Two model semiconductors have nondegenerate carriers in one isotropic parabolic band, with momentum lifetime $\tau\propto E^r$. The exponent $r$ is hidden. In a weak magnetic field, Boltzmann transport weights each energy by $x^{3/2}e^{-x}\tau$ for the drift current and $x^{3/2}e^{-x}\tau^2$ for the Hall current, where $x=E/kT$. Each curve is normalized to unit area.

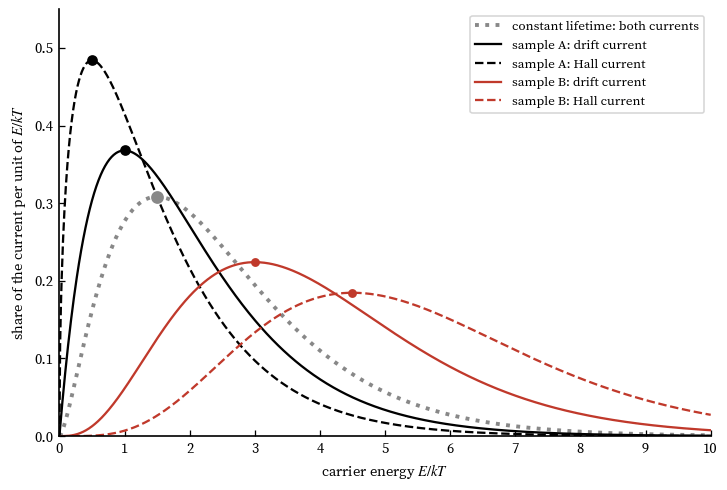

**1. In which sample do faster carriers have longer lifetimes?**

Sample B. The Hall current carries an extra factor $\tau$, and this moves the red weight to higher energy. The black weight moves the other way.

**2. What is $r$ in each sample?**

A curve $x^pe^{-x}$ peaks at $x=p$, so the step from solid to dashed marker is $r$ itself, sign included: $-1/2$ for A, $3/2$ for B.

**3. A Hall measurement reports the density $n/r_H$ instead of $n$, with $r_H=\langle\tau^2\rangle/\langle\tau\rangle^2$ averaged over the dotted curve. Can you read $r_H$ for B without using $r$?**

Yes. Dashed and solid red cross where $\tau=\langle\tau^2\rangle/\langle\tau\rangle$, near $x=4.2$. At any energy, solid red divided by dotted grey is $\tau/\langle\tau\rangle$. At the crossing, this ratio of heights is therefore $r_H$ itself:

$$r_H\approx\frac{0.183}{0.095}\approx1.9.$$

The measurement would report about half the carriers.